Dielectric constant of a RISM liquid when the closure carries the bare Coulomb tail

1. Premises and conventions

I take a one-component liquid of rigid, neutral, non-polarisable molecules at number density ρ and temperature T, in classical statistical mechanics, with β = 1/(k_B T). Each molecule has m sites a = 1…m carrying fixed charges q_a with Σ_a q_a = 0. Sites a and b of one molecule are a fixed distance l_ab apart, and the molecular dipole is μ = |Σ_a q_a r_a|.

Units are SI, and ε is the relative permittivity. The Fourier convention is f̂(k) = ∫ f(r) exp(−i k·r) d³r. The letter k denotes the wavevector in k·r, in the arguments of Fourier transforms and where an angle to k is named; otherwise it denotes the magnitude.

The site-site potential is

u_ab(r) = u^sr_ab(r) + q_a q_b/(4πε₀ r),

where u^sr is integrable at large r. RISM supplies the site-site total correlations h_ab and direct correlations c_ab through

ĥ = ŵĉŵ + ρŵĉĥ, (1)

a relation between m × m matrices at each k. Here ŵ holds the intramolecular correlations, and all the matrices are symmetric.

My premise on the closure is

c_ab(r) = −β q_a q_b/(4πε₀ r) + cˢ_ab(r), with ∫ |cˢ_ab| d³r finite. (2)

Integrability makes ĉˢ(k) bounded and continuous, including at k = 0. One further premise, D ≠ 0, is stated in section 6, where its meaning is derived.

The claim is that every such closure gives

ε = 1 + 3y, y = βρμ²/(9ε₀).

In Gaussian units y = 4πβρμ²/9.

2. Which closures satisfy premise (2)

For HNC, ln(1 + h) = −βu + h − c. Solving for c and removing the Coulomb term leaves

cˢ = −βu^sr + h − ln(1 + h).

Where h is small, h − ln(1 + h) = h²/2 + O(h³). At large r the remainder is therefore integrable if h tends to zero and h² is integrable. At small r I take c itself to be integrable. The added term βq_a q_b/(4πε₀ r) is integrable there too, because the volume element contributes r². With these conditions HNC satisfies (2).

For the Kovalenko–Hirata closure, set d = −βu + h − c. Where d ≤ 0 the closure is the HNC one, and the argument above applies. Where d > 0 it sets h = d, which gives c = −βu and cˢ = −βu^sr. The same integrability conditions again suffice.

For the mean spherical closure with hard cores, c = −βu outside the core. The remainder there is −βu^sr, and an integrable c inside the core completes (2).

Of the closure, the rest of the derivation uses (2) and the premise D ≠ 0.

3. From charge fluctuations to ε

I need a relation between ε and the correlations. Let ρ_q(r) be the microscopic charge density of the liquid. A weak static external potential φ adds the energy ∫ ρ_q(r) φ(r) d³r. Expanding the Boltzmann weight to first order, and using ⟨ρ_q⟩ = 0 in the uniform neutral liquid, gives

δ⟨ρ_q(r)⟩ = −β ∫ ⟨ρ_q(r) ρ_q(r′)⟩ φ(r′) d³r′.

In Fourier space this convolution becomes a product:

δρ̂_q(k) = −β S(k) φ̂(k), S(k) = ⟨ρ̂_q(k) ρ̂_q(−k)⟩/V.

An external charge density ρ̂_ext produces φ̂ = ρ̂_ext/(ε₀k²) by Poisson's equation. The total charge density is then

ρ̂_tot = ρ̂_ext [1 − βS(k)/(ε₀k²)].

Gauss's law ties the electric field E to ρ_tot/ε₀ and the displacement field to ρ_ext. At long wavelength the displacement is ε₀εE, so ρ̂_tot/ρ̂_ext tends to 1/ε. Hence

1 − 1/ε = lim_{k→0} βS(k)/(ε₀k²). (3)

The infinite-volume limit is taken first, at fixed k, and k goes to zero afterwards.

Next I write S in terms of site correlations. Insert ρ̂_q(k) = Σ_i Σ_a q_a exp(−i k·r_ia), where i labels molecules. Pairs of sites on the same molecule contribute ρ Σ_ab q_a q_b ŵ_ab. Pairs on different molecules contribute ρ² Σ_ab q_a q_b ĥ_ab for k ≠ 0, since the constant part of the pair distribution transforms to a term at k = 0. Therefore

S(k) = ρ Σ_ab q_a q_b [ŵ_ab(k) + ρĥ_ab(k)]. (4)

Relations (3) and (4) hold for the correlations of the liquid defined in section 1. By the RISM dielectric constant I mean the ε that they return when ĥ comes from (1) and (2).

4. The intramolecular part at small k

For a ≠ b the vector between two sites has fixed length l_ab and an isotropic direction. With u the cosine of its angle to k,

ŵ_ab(k) = ½ ∫₋₁¹ exp(−i k l_ab u) du = sin(k l_ab)/(k l_ab),

and ŵ_aa = 1. The small-k expansion is

ŵ_ab = 1 − k²l_ab²/6 + O(k⁴). (5)

Let q be the column of charges and n the column of m ones. Neutrality reads nᵀq = 0. At k = 0 the matrix ŵ equals nnᵀ, so ŵ(0)q = 0. Define

v(k) = ŵ(k) q.

By (5) its components are v_a = −(k²/6) Σ_b l_ab² q_b + O(k⁴), and so

v = O(k²). (6)

For the double sum I expand the squared distance:

Σ_ab q_a q_b |r_a − r_b|² = 2 (Σ_a q_a)(Σ_b q_b r_b²) − 2 |Σ_a q_a r_a|² = −2μ².

The first term vanishes by neutrality. Combining this with (5),

qᵀŵq = −(k²/6)(−2μ²) + O(k⁴) = k²μ²/3 + O(k⁴). (7)

5. Taking the Coulomb tail out of the matrix equation

Define the full site response matrix X = ρŵ + ρ²ĥ, so that S = qᵀXq. Using (1),

ρŵĉX = ρ²(ŵĉŵ + ρŵĉĥ) = ρ²ĥ,

and therefore

X = ρŵ + ρŵĉX. (8)

The transform of 1/r follows from the screened form exp(−κr)/r, whose transform is

(4π/k) ∫₀^∞ sin(kr) exp(−κr) dr = 4π/(k² + κ²).

The limit κ → 0 gives 4π/k². Premise (2) becomes

ĉ = ĉˢ − λ qqᵀ, λ = β/(ε₀k²). (9)

The singular part of ĉ is a matrix of rank one built from the charge vector. I insert (9) into (8) and collect the terms that contain ĉˢ:

(I − ρŵĉˢ) X = ρŵ − λρŵq (qᵀX).

Let M = (I − ρŵĉˢ)⁻¹, which exists near k = 0 by the premise of section 6, and let Xˢ = Mρŵ. Multiplying by M from the left,

X = Xˢ − λ Xˢq (qᵀX). (10)

Now I multiply by qᵀ on the left and q on the right. With A = qᵀXˢq this is a scalar equation, S = A − λAS, and its solution is

S = A/(1 + λA). (11)

Relation (3) contains the combination λS, and

1 − λS = 1/(1 + λA).

Hence

ε = 1 + lim_{k→0} λA. (12)

The Coulomb tail has been summed completely. What remains is A, which contains the short-ranged ĉˢ but not the tail.

6. The short-ranged remainder drops out

First I check that M stays bounded. At k = 0 the matrix to be inverted is I − ρnnᵀĉˢ(0). The second term has rank one, so the determinant lemma gives

det[I − ρnnᵀĉˢ(0)] = 1 − ρ nᵀĉˢ(0)n ≡ D.

The premise is D ≠ 0. By continuity the determinant stays away from zero for small k, and M and Xˢ are bounded there.

Next I isolate the dependence on ŵq. The definition of Xˢ gives

Xˢ = ρŵ + ρŵĉˢXˢ.

The identity (I − ρŵĉˢ)ŵ = ŵ(I − ρĉˢŵ) shows that Xˢ also equals ρŵ(I − ρĉˢŵ)⁻¹. Thus Xˢ is symmetric and obeys

Xˢ = ρŵ + ρXˢĉˢŵ.

Substituting the second form into the right side of the first,

Xˢ = ρŵ + ρ²ŵ [ĉˢ + ĉˢXˢĉˢ] ŵ.

Sandwiching between qᵀ and q yields

A = ρ qᵀŵq + ρ² vᵀ [ĉˢ + ĉˢXˢĉˢ] v. (13)

The bracket is bounded. Each of the two vectors v is O(k²) by (6), so the second term is O(k⁴). The first term is ρk²μ²/3 + O(k⁴) by (7). Therefore

λA = (β/(ε₀k²)) [ρk²μ²/3 + O(k⁴)] → βρμ²/(3ε₀) = 3y.

With (12) this is the result:

ε = 1 + βρμ²/(3ε₀) = 1 + 3y. (14)

The premise D ≠ 0 has a direct meaning. From (I − ρnnᵀĉˢ(0))n = Dn I get Mn = n/D at k = 0, and so Xˢ(0) = ρnnᵀ/D. The Coulomb correction in (10) does not alter this limit. Multiplying (10) by qᵀ gives qᵀX = qᵀXˢ/(1 + λA), and Xˢq = Mρv is O(k²). The correction is therefore of order λ·k²·k², which is O(k²). It follows that 1 + ρĥ_ab(0) = 1/D for every pair of sites. By the compressibility equation this number is ρk_B T κ_T, where κ_T is the isothermal compressibility. The premise D ≠ 0 thus says that the compressibility obtained by this route is finite.

7. Why this is an ideal-gas value

Consider independent dipoles μ that orient in the macroscopic field E. Their weight is exp(βμEu), where u is now the cosine of the angle between dipole and field. To first order in E,

⟨u⟩ = ∫₋₁¹ u(1 + βμEu) du / ∫₋₁¹ (1 + βμEu) du = βμE/3.

The polarisation is P = ρμ⟨u⟩ = ρβμ²E/3. Setting P = ε₀(ε − 1)E reproduces (14). A RISM liquid under premise (2) therefore has the permittivity of independent dipoles in the macroscopic field, at any density for which the premises hold.

This does not mean that ĥ is zero. With ĥ = 0, relation (3) would read 1 − 1/ε = 3y. In RISM, (11) gives instead

lim λS = 3y/(1 + 3y).

Subtracting the intramolecular contribution 3y leaves the part carried by ĥ:

lim_{k→0} λρ² qᵀĥq = 3y/(1 + 3y) − 3y = −9y²/(1 + 3y). (15)

At given ρ and T, the charge-weighted k² coefficient of ĥ is thus fixed by y. Changing u^sr, or moving from one closure of the class to another, can change individual ĥ_ab but not this combination.

The same can be said in terms of orientational correlation. Kirkwood's relation for rigid, non-polarisable dipoles is

(ε − 1)(2ε + 1)/(9ε) = y g_K,

where g_K = ⟨𝓜²⟩/(Nμ²) for a macroscopic sphere of N molecules with total moment 𝓜, embedded in an infinite medium of the same permittivity. Inserting (14),

g_K = 3y(3 + 6y)/[9y(1 + 3y)] = (1 + 2y)/(1 + 3y). (16)

Since 1 − g_K = y/(1 + 3y) and g_K − 2/3 = 1/[3(1 + 3y)], the implied g_K lies between 2/3 and 1 for every y > 0. It carries no information about the packing of the molecules beyond y.

8. Illustration: a four-site acetone-type model at 298 K

I use a planar model with sites C, O and two united methyl sites M. All its parameters are assumed, so the numbers below belong to the model:

charge of C: 0.4 e
charge of O: −0.5 e
charge of each M: 0.05 e
C–O distance: 1.2 Å
C–M distance: 1.5 Å
O–C–M angle θ: 120°
number density: 8 nm⁻³

The charges sum to zero. With C at the origin and O on the positive axis, the transverse contributions of the two methyl sites cancel. Writing z for charges in units of e,

μ = e |z_O l_CO + 2 z_M l_CM cos θ| = 3.24 D.

Then

y = βρμ²/(9ε₀) = 2.85,
ε = 1 + 3y = 9.561.

The implied Kirkwood factor from (16) is 0.702.

To see the closure independence at work, I solve the full matrix equation (8) at finite k with two different trial remainders. Both are assumed, held constant over the wavevectors used, and not solutions of a closure. They probe the algebra, which needs a bounded and continuous ĉˢ and D ≠ 0.

Remainder 1: every element of ρĉˢ equals −1.5, so D = 25.
Remainder 2: ρĉˢ is −3 times the unit matrix, so D = 13.

For each I form X from (8) with the Coulomb term included and evaluate ε(k) = 1/(1 − λS):

k = 0.3 Å⁻¹: remainder 1 gives 9.380, remainder 2 gives 7.855
k = 0.1 Å⁻¹: remainder 1 gives 9.541, remainder 2 gives 9.330
k = 0.01 Å⁻¹: remainder 1 gives 9.561, remainder 2 gives 9.559

The two curves of ε(k) separate at finite k, where remainder 2 lies further below 1 + 3y, and they meet at that value as k → 0. Both are computed from (8) for the acetone-type model at 298 K and 8 nm⁻³, with the elements of ρĉˢ held at −1.5 for remainder 1 and ρĉˢ held at −3 times the unit matrix for remainder 2.

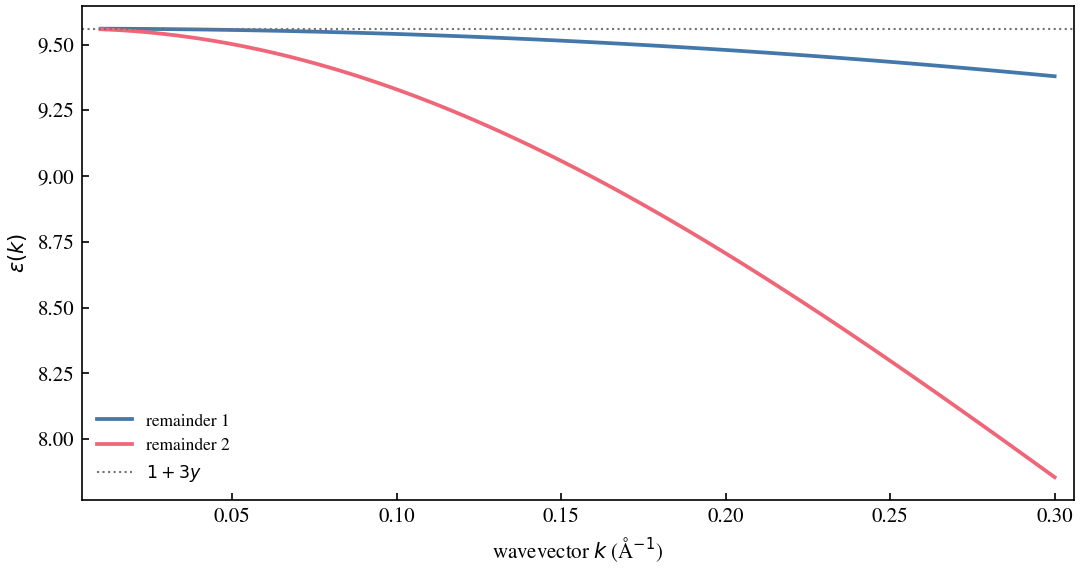

For both remainders the distance from 1 + 3y shrinks at each step down in k. The remainder affects ε(k) at finite k through the second term of (13), and its effect disappears as k → 0. For this acetone-type model, every closure satisfying the premises returns the same dielectric constant, ε = 9.561.